\section{Rigidity of the SiO$_2$--Si$_3$N$_4$ pseudobinary network}

\subsection{Composition variable and counting rules}

Consider a homogeneous network on the line between silicon dioxide and silicon nitride,
\begin{equation}
(\mathrm{SiO_2})_{1-f}\,(\mathrm{SiN_{4/3}})_{f},\qquad 0\le f\le 1 .
\label{eq:formula}
\end{equation}
Each formula unit holds one silicon atom, so $f$ is the fraction of formula units that have the nitride stoichiometry. The network is taken to be fully bonded: silicon has four bonds, oxygen two and nitrogen three, and every bond joins a silicon atom to an oxygen or a nitrogen atom.

The rigidity count compares the number of mechanical constraints per atom, $n_c$, with the three displacement components per atom. Two kinds of constraint are counted.

\begin{enumerate}
\item Each bond has a fixed length. A bond is shared by two atoms, so an atom with $r$ bonds is assigned $r/2$ stretching constraints.
\item The directions of the bonds at an atom are fixed relative to one another. With the bond lengths held, $r$ directions have $2r$ angular coordinates. Three combinations of these are common rotations, which leave the relative directions unchanged if the bonds are not all collinear. There remain $2r-3$ angular constraints.
\end{enumerate}

An atom with both kinds of constraint therefore contributes
\begin{equation}
n(r)=\frac r2+(2r-3)=\frac{5r}{2}-3 .
\label{eq:nr}
\end{equation}
At a tetrahedral silicon atom there are six angles between pairs of bonds, of which five are independent, in agreement with $2r-3$ for $r=4$. At a nitrogen atom with three coplanar bonds, the three angular constraints are two in-plane angles and one out-of-plane displacement.

The angle at oxygen is left free. This is a premise of the model, and it removes the one angular constraint that a twofold atom would have. The contributions per atom are then
\begin{equation}
n_{\mathrm{Si}}=7,\qquad n_{\mathrm{O}}=1,\qquad n_{\mathrm{N}}=\frac92 .
\label{eq:species}
\end{equation}

A network with $n_c=3$ is called isostatic here, and one with $n_c>3$ overconstrained. For small displacements the constraints are linear equations. In a network of $N$ atoms they act on $3N$ unknowns, so at most $3N$ of them are independent. If $n_c>3$, at least $(n_c-3)N$ constraints are redundant. The excess $n_c-3$ is thus a lower bound on the number of redundant constraints per atom.

The task is to find $n_c$ for a model nitrided gate oxide with $f=0.05$.

\subsection{An incorrect attempt}

\textbf{The following derivation is wrong, and so is its result.}

Let $x_{\mathrm{Si}}$, $x_{\mathrm{O}}$ and $x_{\mathrm{N}}$ be the atomic fractions. They add up to one, and the bonds counted from silicon must equal those counted from oxygen and nitrogen:
\begin{equation}
x_{\mathrm{Si}}+x_{\mathrm{O}}+x_{\mathrm{N}}=1,\qquad
4x_{\mathrm{Si}}=2x_{\mathrm{O}}+3x_{\mathrm{N}} .
\label{eq:balance}
\end{equation}
A third condition is needed. The parameter $f$ measures the nitrogen content, so set
\begin{equation}
x_{\mathrm{N}}=f \qquad\text{(wrong)} .
\label{eq:slip}
\end{equation}
Eliminating $x_{\mathrm{O}}=1-f-x_{\mathrm{Si}}$ from the bond balance gives $6x_{\mathrm{Si}}=2+f$, and hence
\begin{equation}
x_{\mathrm{Si}}=\frac{2+f}{6},\qquad
x_{\mathrm{O}}=\frac{4-7f}{6}\qquad\text{(wrong)} .
\label{eq:wrongfractions}
\end{equation}
The average of the contributions in \eqref{eq:species} becomes
\begin{equation}
n_c^{\mathrm{wrong}}
=\frac{7(2+f)}{6}+\frac{4-7f}{6}+\frac{9f}{2}
=3+\frac{9f}{2}\qquad\text{(wrong)} .
\label{eq:wrongresult}
\end{equation}
For $f=0.05$ this yields $n_c^{\mathrm{wrong}}=3.225$, an excess of 0.225 redundant constraints per atom.

\subsection{The symptom}

At $f=0$ equation \eqref{eq:wrongresult} gives 3, which is the correct value for SiO$_2$: one silicon and two oxygen atoms carry $7+2=9$ constraints, shared among three atoms. This end of the line does not reveal the mistake, because both the nitride fraction and the nitrogen fraction vanish there.

The other end does. At $f=1$ equation \eqref{eq:wrongresult} gives
\begin{equation}
n_c^{\mathrm{wrong}}(1)=\frac{15}{2} .
\end{equation}
This exceeds 7, the largest contribution of any atom in \eqref{eq:species}. An average with nonnegative weights cannot exceed the largest value that enters it, so at least one weight must be negative. Equation \eqref{eq:wrongfractions} shows which: at $f=1$ the oxygen fraction is $-1/2$.

The oxygen fraction in \eqref{eq:wrongfractions} reaches zero at $f=4/7$. According to the formula \eqref{eq:formula}, the network at this value of $f$ still has $2(1-f)=6/7$ oxygen atoms per silicon atom. The composition used in the average is therefore not the composition of the stated network.

\subsection{The faulty line}

The mistake is equation \eqref{eq:slip}. The conditions \eqref{eq:balance} are sound, and so are the contributions \eqref{eq:species} and the elimination that follows. What fails is the identification of $f$ with the atomic fraction of nitrogen. The parameter $f$ counts formula units, whereas $x_{\mathrm{N}}$ counts atoms. A nitride unit has $4/3$ nitrogen atoms, and these must be divided by the number of all atoms, including silicon and oxygen.

\subsection{The mended derivation}

One average formula unit of \eqref{eq:formula} contains
\begin{equation}
N_{\mathrm{Si}}=1,\qquad N_{\mathrm{O}}=2(1-f),\qquad N_{\mathrm{N}}=\frac{4f}{3}
\end{equation}
atoms. Their sum is
\begin{equation}
N_{\mathrm{at}}=1+2(1-f)+\frac{4f}{3}=\frac{9-2f}{3} .
\label{eq:atoms}
\end{equation}
The nitrogen fraction that should replace \eqref{eq:slip} is
\begin{equation}
x_{\mathrm{N}}=\frac{4f/3}{(9-2f)/3}=\frac{4f}{9-2f} .
\label{eq:xN}
\end{equation}
The number of constraints in the same unit is
\begin{equation}
N_c=7+2(1-f)+\frac92\,\frac{4f}{3}=9+4f .
\label{eq:constraints}
\end{equation}
Dividing \eqref{eq:constraints} by \eqref{eq:atoms} gives the result
\begin{equation}
\boxed{\;n_c=\frac{3(9+4f)}{9-2f}=3+\frac{18f}{9-2f}\;}
\label{eq:result}
\end{equation}

The limits now come out correctly. At $f=0$ the network is isostatic, $n_c=3$. At $f=1$ the result is $39/7$, which is the direct count for Si$_3$N$_4$: three silicon atoms carry 21 constraints and four nitrogen atoms carry 18, shared among seven atoms. Between these limits
\begin{equation}
\frac{dn_c}{df}=\frac{162}{(9-2f)^2}>0 ,
\label{eq:slope}
\end{equation}
so $n_c$ rises steadily with $f$. Any nitrogen added along this line makes the network overconstrained.

The plot below shows the correct count \eqref{eq:result} and the wrong count \eqref{eq:wrongresult} along the whole line from SiO$_2$ to Si$_3$N$_4$, with the contribution of a silicon atom as a horizontal line. Both counts start from the isostatic value at $f=0$, but the wrong one rises more steeply and crosses the horizontal line before $f=1$, which no average of the contributions can do. The correct count stays below it throughout.

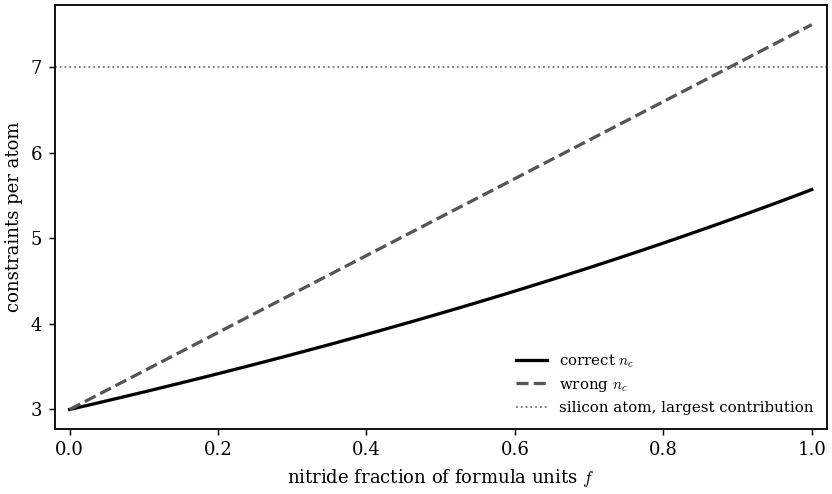

The atomic fraction can still be used as the variable, provided that it is named as such. Relative to three displacement components, silicon has an excess of 4, oxygen a deficit of 2 and nitrogen an excess of $3/2$. With the bond balance \eqref{eq:balance},
\begin{equation}
n_c-3=4x_{\mathrm{Si}}-2x_{\mathrm{O}}+\frac32x_{\mathrm{N}}
=3x_{\mathrm{N}}+\frac32x_{\mathrm{N}}
=\frac92x_{\mathrm{N}} .
\label{eq:perN}
\end{equation}
Each nitrogen atom thus accounts for $9/2$ excess constraints. Substitution of \eqref{eq:xN} into \eqref{eq:perN} returns \eqref{eq:result}, whereas substitution of \eqref{eq:slip} returns the wrong formula \eqref{eq:wrongresult}.

\subsection{The gate oxide with a whole number of atoms}

A count without fractional atoms confirms the result. Take 60 silicon atoms at $f=0.05$. The formula then requires 114 oxygen atoms and 4 nitrogen atoms, 178 atoms in all. The silicon atoms have 240 bonds, and this equals the number of bonds at oxygen and nitrogen.

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Number \\
\hline
Bond lengths & 240 \\
Angular constraints at silicon & 300 \\
Angular constraints at nitrogen & 12 \\
Total constraints & 552 \\
Displacement components & 534 \\
Excess constraints & 18 \\
\hline
\end{tabular}
\end{center}

The ratio of total constraints to atoms is 3.101, the value that \eqref{eq:result} gives for this $f$. The excess equals $9/2$ times the four nitrogen atoms, as \eqref{eq:perN} demands.

\subsection{Size of the error}

For $f=0.05$ the nitrogen fraction from \eqref{eq:xN} is 2.25 atomic per cent, while the wrong line \eqref{eq:slip} assumes 5.0 atomic per cent. The two counts compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Wrong & Correct \\
\hline
$x_{\mathrm{N}}$ & 0.05 & 0.0225 \\
$n_c$ & 3.225 & 3.101 \\
$n_c-3$ & 0.225 & 0.101 \\
\hline
\end{tabular}
\end{center}

The absolute error follows from \eqref{eq:wrongresult} and \eqref{eq:result}:
\begin{equation}
n_c^{\mathrm{wrong}}-n_c
=\frac{9f}{2}-\frac{18f}{9-2f}
=\frac{9f(5-2f)}{2(9-2f)} .
\label{eq:error}
\end{equation}
It amounts to 0.124 constraints per atom, or 3.99 per cent of the correct $n_c$. The relative error of $n_c$ understates the damage, because the isostatic value 3 is common to both counts. The quantity that measures overconstraint is the excess, and for it
\begin{equation}
\frac{n_c^{\mathrm{wrong}}-3}{n_c-3}=\frac{9-2f}{4} .
\label{eq:ratio}
\end{equation}
This ratio is 2.23 for the gate oxide, so the slip more than doubles the calculated excess. As $f$ tends to zero the ratio tends to $9/4$: dilution makes the absolute error vanish but leaves the excess wrong by a finite factor.

The wrong number does belong to a network on the same line, though to a different one. Inverting \eqref{eq:xN} gives
\begin{equation}
f=\frac{9x_{\mathrm{N}}}{4+2x_{\mathrm{N}}} ,
\label{eq:inverse}
\end{equation}
so a film whose atomic fraction of nitrogen is 0.05 has $f=0.110$. With this value \eqref{eq:result} yields $n_c=3.225$, the number found in the incorrect attempt.